# Pressure of greatest logarithmic sensitivity of a Pirani gauge

## Result

Let a heater have thermal conductance
$$G(p)=G_s+G_a\frac{p}{p+p_0},$$
with positive, pressure-independent $G_s$ (supports and radiation), $G_a$ (gas at high pressure) and $p_0$. Define $S=d\ln G/d\ln p$, $r=G_a/G_s$ and $s=\sqrt{1+r}$. Then $S$ has a single maximum, at
$$p_*=\frac{p_0}{s},\qquad S_*=\frac{s-1}{s+1}.$$

Pressure and conductance are the two independent dimensions, so $S$ depends on $x=p/p_0$ and $r$ alone.

## Regimes

| Regime | $p_*/p_0$ | $S_*$ |
|---|---|---|
| $r\ll1$ | $1-r/2$ | $r/4-r^2/8$ |
| $r\gg1$ | $r^{-1/2}(1-1/(2r))$ | $1-2r^{-1/2}+2/r$ |

The leading laws cross at $r=1$ for $p_*$ and at $r=4$ for $S_*$.

In pressure, the first two at fixed $r$:

- $x\to0$: $S\simeq rx\,[1-(2+r)x]$.
- $x\to\infty$: $S\simeq\dfrac{r}{(1+r)x}\left[1-\dfrac{2+r}{(1+r)x}\right]$.
- $s\to\infty$ at fixed $sx$: $S\simeq1-x-1/(s^2x)$, a plateau between the corners $p_0/s^2$ and $p_0$.

The leading low- and high-pressure laws cross at $p_*$.

This crossing of the leading laws is plotted against $p/p_0$ together with the full $S$, at fixed $r=$ 13; at each pressure only the lower of the two laws is drawn. The laws meet at the pressure where $S$ is greatest, but at a height of 3.47, well above the true maximum $S_*=$ 0.578. Far from $p_*$ on either side, the full curve joins the corresponding law.

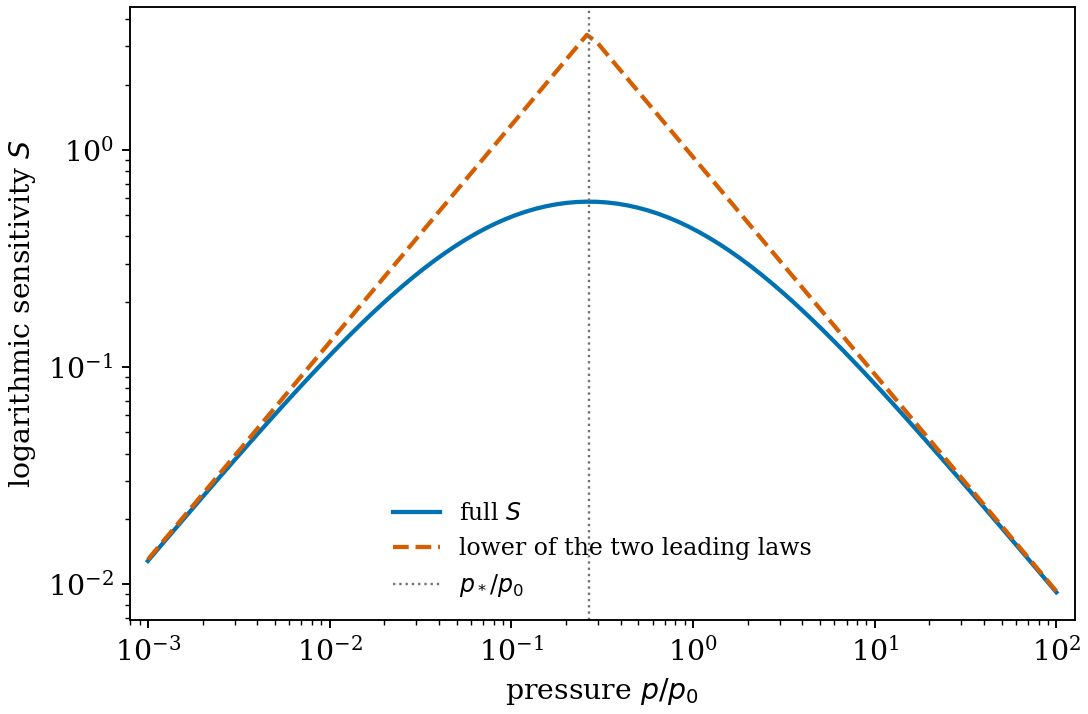

## Scaling with the design

For a plate of area $A$ facing a cold plate across a gap $d\ll\sqrt A$, neglect heat flow past the edges and take gas conductivity $\kappa$ and molecular conductance $\beta p$ per area. With the two gas resistances in series, $G_a=\kappa A/d$, $p_0=\kappa/(\beta d)$ and
$$p_*=\frac{\kappa}{\beta d\sqrt{1+r}},\qquad r=\frac{\kappa A}{G_sd}.$$

The table gives the exponent of each parameter in $p_*$, the others being fixed. Crossovers are at $r=1$, for the model below.

| Parameter | $r\ll1$ | $r\gg1$ | Crossover |
|---|---|---|---|
| $d$ | $-1$ | $-1/2$ | none with $d\ll\sqrt A$ |
| $A$ | $0$ | $-1/2$ | none with $d\ll\sqrt A$ |
| $G_s$ | $0$ | $1/2$ | 6.50 × 10⁻⁵ W/K |
| $\kappa$ | $1$ | $1/2$ | 0.00200 W/(m K) |
| $\beta$ | $-1$ | $-1$ | none |

## Numbers

Model a platinum heater on a nitride membrane as an isothermal plate with a 100 µm gap. Assumed values are $A=$ 0.25 mm², $G_s=$ 5 × 10⁻⁶ W/K, $T=$ 300 K and, for an air-like gas of rigid diatomic molecules, $\kappa=$ 0.026 W/(m K) and $m=$ 29 amu. Full accommodation and a small temperature difference are also assumed. Then $\beta=$ 1.17 W/(m² K Pa), $p_0=$ 222 Pa and $r=$ 13, above both crossovers.

| Quantity | Full formula | Leading law, $r\gg1$ | With corrections above |
|---|---|---|---|
| $p_*$ (Pa) | 59.4 | 61.6 | 59.3 |
| $S_*$ | 0.578 | 1 | 0.599 |

The corners lie at 15.9 Pa and 222 Pa.

## Proof

**Maximum.** Since $G/G_s=(1+s^2x)/(1+x)$,
$$S=\frac{s^2x}{1+s^2x}-\frac{x}{1+x}=\frac{s^2-1}{1+s^2+s^2x+1/x}.$$
With $x=e^u/s$, the last two terms of the denominator sum to $2s\cosh u$. This is least at $u=0$ alone, where the denominator is $(1+s)^2$. Hence $p_*$ and $S_*$.

**Limits.** Expanding $s=\sqrt{1+r}$ in $r$, or $s=\sqrt r\sqrt{1+1/r}$ in $1/r$, gives the first table. Expanding $S$ in $x$, in $1/x$, or in $1/s$ at fixed $sx$ gives the pressure laws.

**Gas path.** The series resistance is
$$\frac{d}{\kappa A}+\frac1{\beta pA}=\frac1{G_a}\left(1+\frac{p_0}{p}\right),$$
whose inverse is the gas term in $G$. In the molecular limit, $p/\sqrt{2\pi mk_BT}$ molecules leave each plate per area and time. Each carries a mean flux-weighted translational energy $2k_BT$ and rotational energy $k_BT$. To first order in the temperature difference,
$$\beta=\frac{3k_B}{\sqrt{2\pi mk_BT}}.$$

**Exponents.** Put $n=r/[2(1+r)]$. Logarithmic differentiation of $p_*$ gives $-1+n$ for $d$, $-n$ for $A$, $n$ for $G_s$, $1-n$ for $\kappa$ and $-1$ for $\beta$. As $r$ runs from $0$ to $\infty$, $n$ runs from $0$ to $1/2$, which gives the design table.